# Is there a hand-solvable model for the gauge freedom and collective modes of superconducting TDDFT?

TDDFT for superconductors uses the density $n$ and the anomalous density $\chi$. I read that a gauge freedom of its potentials gives the Josephson frequency, and that the linearised Bogoliubov–de Gennes Kohn–Sham equations give an amplitude mode and a phase mode. Can I see all three in one small model? What does it give for a Nb/AlOx/Nb junction at 0.1 mV?

## Answer

Two sites with one orbital each suffice, one site per electrode.

**The model**

Take two electrons on average, zero temperature and hopping $J$. Define $\Psi_i=(c_{i\uparrow},c_{i\downarrow}^\dagger)$, $\rho_{ab}=\langle\Psi_b^\dagger\Psi_a\rangle$, $\chi_i=\langle c_{i\downarrow}c_{i\uparrow}\rangle$ and $\langle O\rangle=\mathrm{tr}\,\rho O$. Pauli matrices $\sigma$ act on the site index and $\tau$ on the particle–hole index; $P_i$ projects on site $i$. The Kohn–Sham equations are

$$i\hbar\dot\rho=[h,\rho],\qquad h=-J\sigma_x\tau_z+\sum_iP_i\begin{pmatrix}v_i&-\Delta_i\\-\Delta_i^*&-v_i\end{pmatrix}.$$

The model is defined by the adiabatic functional

$$\Delta_i=g\chi_i,\qquad v_i=v_i^{\rm ext}+(U+f_{xc})(n_i-1),$$

with pairing strength $g>2J$, Coulomb kernel $U$ and exchange-correlation kernel $f_{xc}$. Energies are measured from the equilibrium chemical potential.

In equilibrium $v_i=0$ and $\Delta_i=\Delta_0>0$. Then $h^2=E^2$ with $E=\sqrt{J^2+\Delta_0^2}$, so $\rho=\tfrac12(1-h/E)$ and $\chi_i=\Delta_0/2E$. The gap equation is $g=2E$.

**Gauge freedom and Josephson frequency**

Let $G=e^{-i\Lambda\tau_z}$ with $\Lambda=\int_0^t c(t')\,dt'/\hbar$. Then $G\rho G^\dagger$ evolves under $GhG^\dagger+c\tau_z$. The hopping commutes with $G$, so

$$v_i\to v_i+c,\quad \Delta_i\to\Delta_ie^{-2i\Lambda},\quad n_i\to n_i,\quad \chi_i\to\chi_ie^{-2i\Lambda}.$$

The relation $\Delta_i=g\chi_i$ is preserved. The densities, with $\chi$ taken up to a common phase, therefore cannot distinguish potentials related in this way.

At $J=0$ each site can be transformed separately. For electron charge $-e$, a constant bias means $v_1-v_2=-eV$, and the phase difference $\theta=\arg\chi_1-\arg\chi_2$ obeys

$$\dot\theta=\frac{2e}{\hbar}\,V .$$

**Amplitude mode**

Now take $J>0$, $v_i=0$ and a real $\Delta(t)$ common to both sites. The averages $X=\langle\tau_x\rangle$, $Y=\langle\sigma_x\tau_y\rangle$ and $Z=\langle\sigma_x\tau_z\rangle$ form a closed set:

$$\hbar\dot X=2JY,\qquad \hbar\dot Y=-2JX+2\Delta Z,\qquad \hbar\dot Z=-2\Delta Y.$$

Linearising about $(X,Y,Z)=(2\Delta_0/E,\,0,\,2J/E)$ with time dependence $e^{-i\omega t}$ gives

$$\delta X=\frac{8J^2}{E\,(4E^2-\hbar^2\omega^2)}\,\delta\Delta .$$

Self-consistency, $\Delta=gX/4$, requires $\delta X=2\,\delta\Delta/E$. Hence $4E^2-\hbar^2\omega^2=4J^2$, or

$$\boxed{\hbar\omega_A=2\Delta_0}$$

**Phase mode**

Perturbations odd under site exchange decouple from the even ones at linear order. Use $d=n_1-n_2=\langle\sigma_z\tau_z\rangle$, the current variable $j=\langle\sigma_y\rangle$, and $\langle\sigma_z\tau_y\rangle=-\Delta_0\theta/E$. With $W=v_1-v_2$, the linearised equations are

$$\hbar\dot d=-2Jj,\qquad \hbar\,\partial_t j=\frac{2J}{E}(Ed+W),\qquad \hbar\dot\theta=-2(Ed+W).$$

The first is the continuity equation; the pair terms cancel in it because $\Delta_i=g\chi_i$. A static solution has $d=-W/E$, so $1/E$ is the static Kohn–Sham susceptibility for charge transfer. The third equation is thus the Josephson relation $\hbar\dot\theta=-2(\mu_1-\mu_2)$ for the electrochemical potentials $\mu_i=v_i+E\,\delta n_i$.

Without external bias, $W=(U+f_{xc})d$. For $E+U+f_{xc}>0$ the first two equations describe an oscillation with

$$\boxed{\hbar^2\omega_P^2=\frac{4J^2}{E}\,\bigl[E+U+f_{xc}\bigr]}$$

For $U=f_{xc}=0$ this reduces to $\hbar\omega_P=2J$.

**Numbers**

Assume the model parameters $\Delta_0=1.5$ meV, $J=0.2$ meV, $U=5$ meV and $f_{xc}=-0.5$ meV, so that $g=3.03$ meV.

| Quantity | $\omega/2\pi$ in GHz |
|---|---|
| Josephson oscillation at 0.1 mV | 48.4 |
| Phase mode, $U=f_{xc}=0$ | 96.7 |
| Phase mode with both kernels | 193 |
| Amplitude mode | 725 |
| Two free quasiparticles, $\hbar\omega=2E$ | 732 |

The first entry contains no material parameter and is the answer for your junction. The others belong to the model, not to niobium.

The two boxed frequencies, $\omega_A$ and $\omega_P$, depend differently on the hopping. The plot shows the last four entries of the table against $J$ at fixed $\Delta_0=1.5$ meV, with $g=2E$ adjusted accordingly and the kernels, where included, held at $U=5$ meV and $f_{xc}=-0.5$ meV. The amplitude mode stays at $2\Delta_0$, below the two-quasiparticle energy $2E$, whereas the phase mode vanishes as $J\to0$ and, lifted above $2J$ by the kernels, crosses both as $J$ grows.

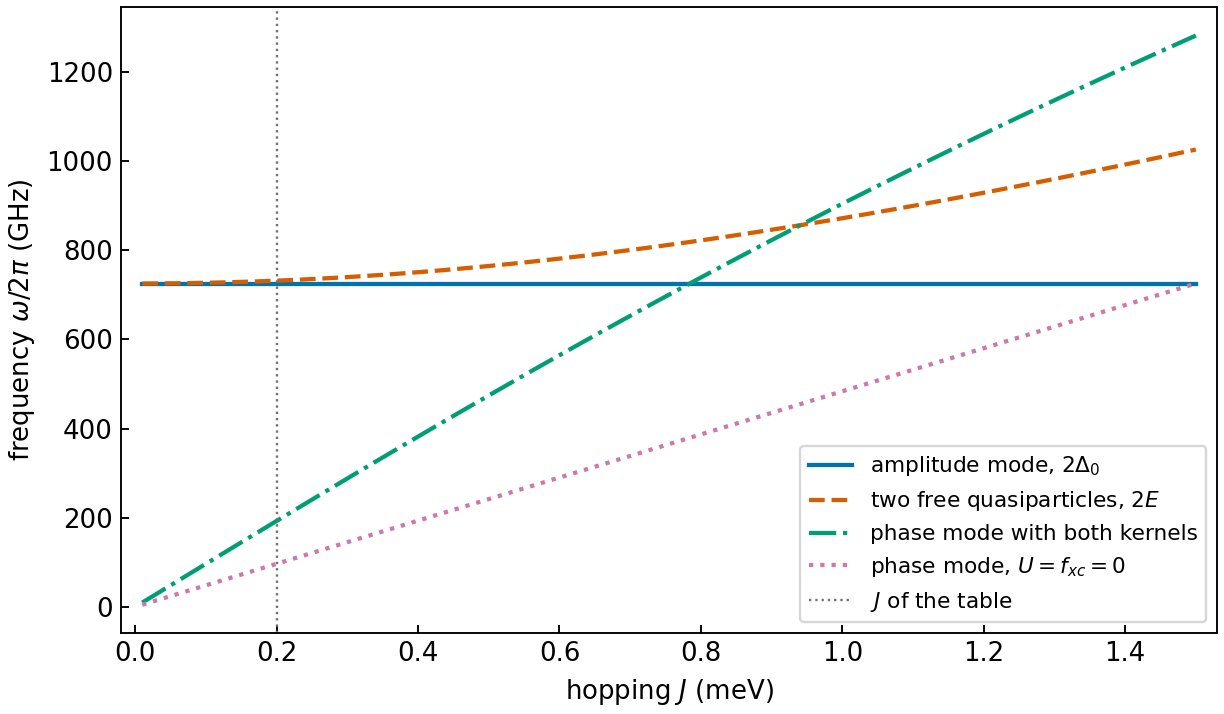

**Comparison with the general statement**

For many levels $\pm\xi_k$ with constant pairing strength, each pair of levels obeys the amplitude equations with $J\to\xi_k$ and $E\to E_k=\sqrt{\xi_k^2+\Delta_0^2}$. At $\hbar\omega=2\Delta_0$ each has $\delta X_k/\delta\Delta=2/E_k=X_k/\Delta_0$, so the gap equation ensures self-consistency. In a band crossing the Fermi level this energy coincides with the two-quasiparticle threshold; on two sites it lies below it.

For the phase mode, take a clean three-dimensional electron gas of mass $m$ at zero temperature and long wavelength. Let $\theta$ now be the local phase of $\chi$, and take as premises the continuum forms of the continuity and Josephson equations:

$$\partial_t\delta n=-\nabla\cdot\frac{n\hbar\nabla\theta}{2m},\qquad \hbar\dot\theta=-2\left[\frac1{N(0)}+v(q)+f_{xc}\right]\delta n .$$

Here $v(q)$ is the Coulomb kernel at wave number $q$, and $N(0)=3n/mv_F^2$ is the density of states for both spins, with Fermi velocity $v_F$. Eliminating $\theta$ gives

$$\omega^2=\frac nm\,q^2\left[\frac1{N(0)}+v(q)+f_{xc}\right].$$

This is the two-site formula with $4J^2/E\to\hbar^2nq^2/m$, $E\to1/N(0)$ inside the bracket, and $U\to v(q)$. With both kernels zero it gives $\omega=v_Fq/\sqrt3$. With $v(q)=e^2/\varepsilon_0q^2$ (SI units) and bounded $f_{xc}$, the limit $q\to0$ is the plasma frequency, $\omega^2=ne^2/\varepsilon_0m$.